# Field-lowered thermal activation of inelastic trap capture

## Statement

An electron at the band edge of a semiconductor is captured by a trap at depth $x$ in the adjoining oxide. The capture shifts the equilibrium positions of harmonic vibrations and leaves their frequencies unchanged. With classical vibrations, the capture rate is

$$
k=\frac{C}{\sqrt{4\pi E_r k_BT}}\exp\left(-\frac{E_a}{k_BT}\right),\qquad
E_a(F)=\frac{(E_r-D_0-qFx)^2}{4E_r}.
$$

Here $E_r>0$ is the reorganisation energy, $D_0$ the energy release at zero field, $F$ the oxide field and $C$ the strength of the electronic step. The activation energy $E_a$ is the coefficient of $-1/(k_BT)$ in the exponent. It vanishes at

$$
F^*=\frac{E_r-D_0}{qx}.
$$

For $D_0<E_r$ this field is positive. As $F$ rises from zero to $F^*$, the activation energy falls to zero; beyond $F^*$ it rises again.

## Conventions

- The elementary charge is $q>0$. The depth $x>0$ is measured from the semiconductor interface into the oxide.
- $F$ is positive when the electric field points from the gate towards the semiconductor.
- The energy release $D$ is the energy of the initial state minus that of the final state, each taken at its own vibrational minimum. In the initial state the electron is at the band edge at the interface; in the final state it is in the trap. Positive $D$ means that the relaxed filled trap lies lower.
- $E_r$ is the energy needed to distort the initial vibrational equilibrium into the final one while the system stays on the initial energy surface.
- $\beta=1/(k_BT)$.

## A model border trap in SiO2 on SiC

Take a model border trap at 450 K with assumed values $E_r=$ 2 eV, $D_0=$ 0.6 eV and $x=$ 2 nm. The activation vanishes at $F^*=$ 0.700 V/nm. Four fields give:

| $F$ (V/nm) | $D$ (eV) | $E_a$ (eV) |
|---:|---:|---:|
| 0 | 0.6 | 0.245 |
| 0.3 | 1.20 | 0.0800 |
| 0.5 | 1.60 | 0.0200 |
| 0.9 | 2.40 | 0.0200 |

The last two fields lie at equal distances on either side of $F^*$ and have equal activation energies. Between zero field and 0.3 V/nm, the factor $\exp(-E_a/k_BT)$ grows by a factor of 70.5. This is also the ratio of the capture rates if $C$ is the same at both fields. These numbers belong to the model trap.

The activation energy $E_a$ of the model trap is plotted against the oxide field $F$, with $E_r=$ 2 eV, $D_0=$ 0.6 eV and $x=$ 2 nm held fixed. It falls from 0.245 eV at zero field to zero at $F^*=$ 0.700 V/nm, ever more slowly as it nears that field, and rises again beyond it.

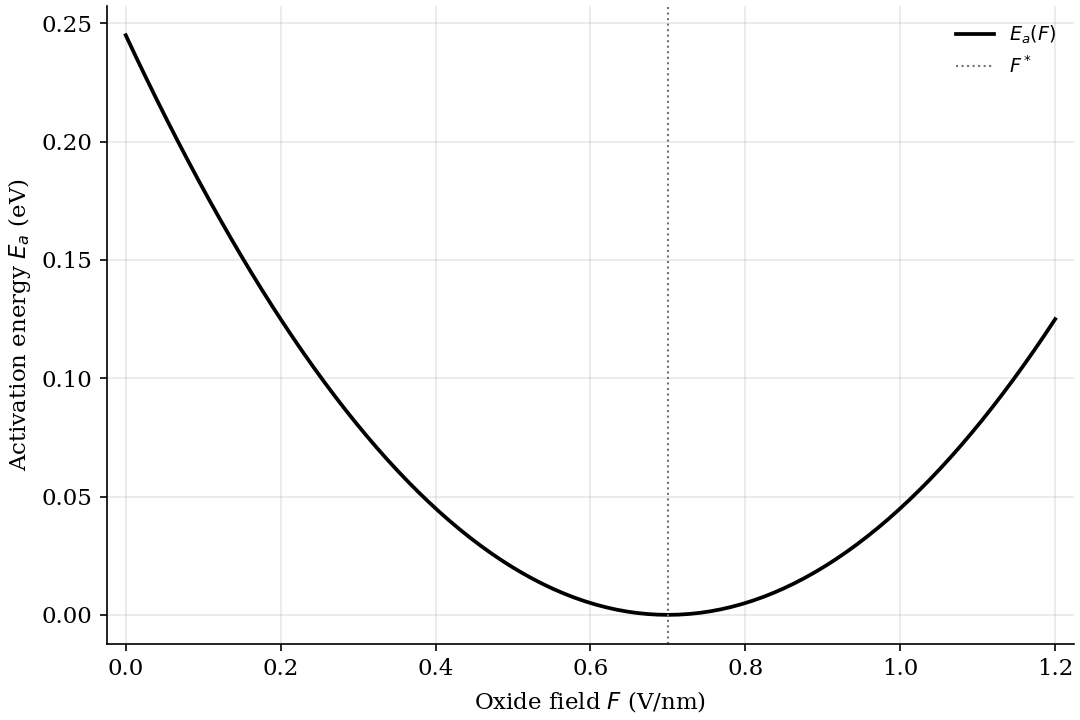

## How the field enters

Let the field be uniform between the interface and the trap, and let it act on the transferred electron alone. The electrostatic potential falls along the field direction. Because a positive field points towards the semiconductor, the potential at depth $x$ exceeds that at the interface by $Fx$. The electron has charge $-q$, so its energy in the trap changes by $-qFx$ relative to the band edge at the interface. Hence

$$
D(F)=D_0+qFx.
$$

The field has no coupling to the vibrational coordinates under this premise, so it leaves $E_r$ unchanged. It remains to prove, for any fixed $D$, that

$$
E_a=\frac{(E_r-D)^2}{4E_r}.
$$

## First derivation: the classical crossing surface

### Energy surfaces

Let $Q_j$ be a finite set of mass-weighted normal coordinates with frequencies $\omega_j$. Capture displaces their equilibrium positions from $0$ to $d_j$. With energies measured from the initial minimum,

$$
U_i=\frac12\sum_j\omega_j^2Q_j^2,\qquad
U_f=\frac12\sum_j\omega_j^2(Q_j-d_j)^2-D.
$$

The reorganisation energy is the initial surface evaluated at the final equilibrium positions:

$$
E_r=\frac12\sum_j\omega_j^2d_j^2.
$$

Subtraction removes the quadratic terms:

$$
U_f-U_i=E_r-D-\sum_j\omega_j^2d_jQ_j.
$$

The coupling is therefore linear in the coordinates. The two energies are equal on the plane

$$
\sum_j\omega_j^2d_jQ_j=E_r-D.
$$

### Lowest point of the crossing

Minimise $U_i$ on this plane with a Lagrange multiplier $\lambda$. The stationarity condition for each coordinate is

$$
\omega_j^2Q_j-\lambda\omega_j^2d_j=0,
$$

so $Q_j^*=\lambda d_j$. Inserting this into the equation of the plane gives $2E_r\lambda=E_r-D$, or

$$
\lambda=\frac{E_r-D}{2E_r}.
$$

The energy at this point is

$$
U_i(Q^*)=\lambda^2E_r=\frac{(E_r-D)^2}{4E_r}.
$$

Since $U_i$ is a positive definite quadratic form, the stationary point is its minimum on the plane. Denote this minimum energy by $E_a$.

### From the minimum to the rate

Suppose that capture takes place where the two energies are equal, with a strength $C$ independent of the coordinates. For initial coordinates in thermal equilibrium,

$$
k=C\left\langle\delta(U_f-U_i)\right\rangle_i.
$$

The angle brackets denote the classical Boltzmann average with energy $U_i$. Write a point of the crossing plane as $Q_j=Q_j^*+y_j$. Then $\sum_j\omega_j^2d_jy_j=0$, and the cross term in $U_i$ is

$$
\sum_j\omega_j^2Q_j^*y_j=\lambda\sum_j\omega_j^2d_jy_j=0.
$$

Thus $U_i(Q^*+y)=E_a+U_i(y)$ everywhere on the plane. The Boltzmann average factorises:

$$
\left\langle\delta(U_f-U_i)\right\rangle_i=B\,e^{-\beta E_a}.
$$

The factor $B$ comes from the integral over $y$ and is independent of $D$. It follows from normalisation. Integrating the delta function over all $D$ gives one for every set of coordinates, so

$$
1=B\int_{-\infty}^{\infty}
\exp\left[-\frac{\beta(E_r-D)^2}{4E_r}\right]dD
=B\sqrt{\frac{4\pi E_r}{\beta}}.
$$

Hence $B=(4\pi E_rk_BT)^{-1/2}$. Substituting $D=D_0+qFx$ proves the statement.

## Second derivation: the energy given to quantum vibrations

### Rate as an energy distribution

Now treat the vibrations as quantum oscillators and the electronic coupling $V$ as a weak perturbation independent of the coordinates. Let $P(E)$ be the probability density that the switch from initial to final oscillators gives energy $E$ to the vibrations. Each final vibrational state is weighted by its squared overlap with the initial one, and the initial states have thermal weights.

Energy conservation requires $E=D$. Let the electronic energy release be spread evenly over a narrow window of width $w$ centred on $D$. Fermi's golden rule then gives

$$
k=\frac{2\pi|V|^2}{\hbar}\,\frac1w
\int_{D-w/2}^{D+w/2}P(E)\,dE.
$$

The window gives the rate a definite meaning when $P(E)$ consists of discrete lines.

### Characteristic function of one oscillator

For one mode, use ladder operators with $[a,a^\dagger]=1$ and a real displacement $g$. The vibrational Hamiltonians, each measured from its own classical minimum, are

$$
h_i=\hbar\omega\left(a^\dagger a+\tfrac12\right),\qquad
h_f=\hbar\omega\left[(a^\dagger-g)(a-g)+\tfrac12\right].
$$

The reorganisation energy of the mode is $\hbar\omega g^2$. Define

$$
\chi(s)=\int P(E)e^{-isE}\,dE
=\left\langle e^{ish_i}e^{-ish_f}\right\rangle_i,
$$

where $s$ has the dimension of inverse energy. The second equality follows by inserting the eigenstates of $h_i$ and $h_f$.

Introduce the displacement operator $\mathcal D(z)=\exp(za^\dagger-z^*a)$. It satisfies $\mathcal D(g)a\mathcal D(-g)=a-g$, and therefore $h_f=\mathcal D(g)h_i\mathcal D(-g)$. With $\theta=\hbar\omega s$,

$$
e^{ish_i}e^{-ish_f}
=\left[e^{ish_i}\mathcal D(g)e^{-ish_i}\right]\mathcal D(-g)
=\mathcal D(ge^{i\theta})\,\mathcal D(-g).
$$

The product rule for displacement operators is

$$
\mathcal D(z)\mathcal D(z')=
\exp\left(\frac{zz'^*-z^*z'}2\right)\mathcal D(z+z').
$$

For $z=ge^{i\theta}$ and $z'=-g$, the scalar factor is $\exp(-ig^2\sin\theta)$. The remaining operator has displacement $g(e^{i\theta}-1)$, whose squared modulus is $4g^2\sin^2(\theta/2)$.

Bloch's theorem for a harmonic oscillator in thermal equilibrium gives

$$
\langle\mathcal D(z)\rangle_i=
\exp\left[-\frac{|z|^2}{2}\coth\frac{\beta\hbar\omega}{2}\right].
$$

Consequently,

$$
\chi(s)=\exp\left[
-2g^2\coth\left(\frac{\beta\hbar\omega}{2}\right)
\sin^2\left(\frac{\hbar\omega s}{2}\right)
-ig^2\sin(\hbar\omega s)\right].
$$

### Classical limit

For several independent modes the characteristic functions multiply. Let $E_j=\hbar\omega_jg_j^2$, so that $E_r=\sum_jE_j$. The classical limit is $\beta\hbar\omega_j\to0$ for every mode, at fixed $E_j$, $D$, $T$ and $w$. Replace $g_j^2$ by $E_j/(\hbar\omega_j)$. The two terms in the exponent then have the limits

$$
-\frac{2E_j}{\hbar\omega_j}
\coth\left(\frac{\beta\hbar\omega_j}{2}\right)
\sin^2\left(\frac{\hbar\omega_js}{2}\right)
\longrightarrow-\frac{E_js^2}{\beta},
$$

$$
-i\frac{E_j}{\hbar\omega_j}\sin(\hbar\omega_js)
\longrightarrow-iE_js.
$$

Summation over the modes gives

$$
\chi(s)\longrightarrow
\exp\left(-iE_rs-E_rk_BTs^2\right).
$$

This is the characteristic function of a Gaussian distribution with mean $E_r$ and variance $2E_rk_BT$. By Lévy's continuity theorem, the probability in the fixed energy window converges to the Gaussian probability. Now let $w$ tend to zero. The average over the window becomes the Gaussian density at $D$:

$$
\frac1{2\pi}\int_{-\infty}^{\infty}
e^{is(D-E_r)-E_rk_BTs^2}\,ds
=\frac{1}{\sqrt{4\pi E_rk_BT}}
\exp\left[-\frac{(D-E_r)^2}{4E_rk_BT}\right].
$$

The rate is this density multiplied by $2\pi|V|^2/\hbar$. Substitution of $D=D_0+qFx$ gives the stated result, with

$$
C=\frac{2\pi|V|^2}{\hbar}.
$$

## What each route assumes

Both routes assume:

- harmonic vibrations with the same frequencies before and after capture, and displaced equilibrium positions;
- thermal equilibrium of the initial vibrations;
- an electronic coupling independent of the vibrational coordinates;
- a uniform field that acts on the transferred electron and leaves the vibrational coordinates uncoupled from it.

The **first route** further assumes classical coordinates from the start. It places capture on the surface where the initial and final energies are equal. The strength $C$ is a premise of this route, and its value is left open.

The **second route** starts from quantum oscillators. It further assumes weak electronic coupling, so that the golden rule applies, and a narrow spread of electronic energy. The spread is held fixed while the vibrational quanta become small compared with $k_BT$, and is reduced to zero afterwards. This route determines $C$ in terms of $V$.

## Consequences

### Field sensitivity

Differentiation gives

$$
\frac{dE_a}{dF}=-qx\,\frac{E_r-D}{2E_r}=-\lambda qx.
$$

The fraction $\lambda$ is the position of the lowest crossing point along the line from the initial to the final equilibrium. At $D=0$ it is one half. At $F=F^*$ it is zero, and the crossing passes through the initial minimum.

The reduction from the zero-field activation energy is

$$
E_a(0)-E_a(F)=\frac{E_r-D_0}{2E_r}\,qFx-\frac{(qFx)^2}{4E_r}.
$$

For the model trap at 0.3 V/nm, the linear term is 0.210 eV and the quadratic term subtracts 0.0450 eV.

### Locating the vanishing field

In terms of $F^*$,

$$
E_a=\frac{q^2x^2}{4E_r}(F-F^*)^2.
$$

Below $F^*$, the square root of $E_a$ is therefore linear in $F$. Let $E_1$ and $E_2$ be the activation energies at two fields $F_1<F_2<F^*$, and put $r=\sqrt{E_2/E_1}$. Then

$$
r=\frac{F^*-F_2}{F^*-F_1},\qquad
F^*=\frac{F_2-rF_1}{1-r}.
$$

The two energies also fix the ratio $x^2/E_r$. They leave $x$ and $E_r$ individually undetermined, because $F^*$ and $x^2/E_r$ are two conditions on the three quantities $x$, $E_r$ and $D_0$.

### Slope of an Arrhenius plot

At fixed field, let $C$, $E_r$ and $D_0$ be independent of temperature. The prefactor is proportional to $\beta^{1/2}$, so

$$
-\frac{d\ln k}{d\beta}=E_a-\frac{k_BT}{2}.
$$

At $F^*$ the exponential factor equals one and the rate varies as $T^{-1/2}$. For the model at 450 K, the correction $k_BT/2$ is 19.4 meV.

### Emission back to the band edge

The reverse transition uses the same crossing point. Measured from the minimum of the final surface, its activation energy is

$$
E_a^{\mathrm{em}}=E_a+D=\frac{(E_r+D)^2}{4E_r}.
$$

Its derivative with respect to $F$ is $qx(E_r+D)/(2E_r)$. For $-E_r<D<E_r$, an increase in $F$ therefore lowers the activation energy for capture and raises that for emission.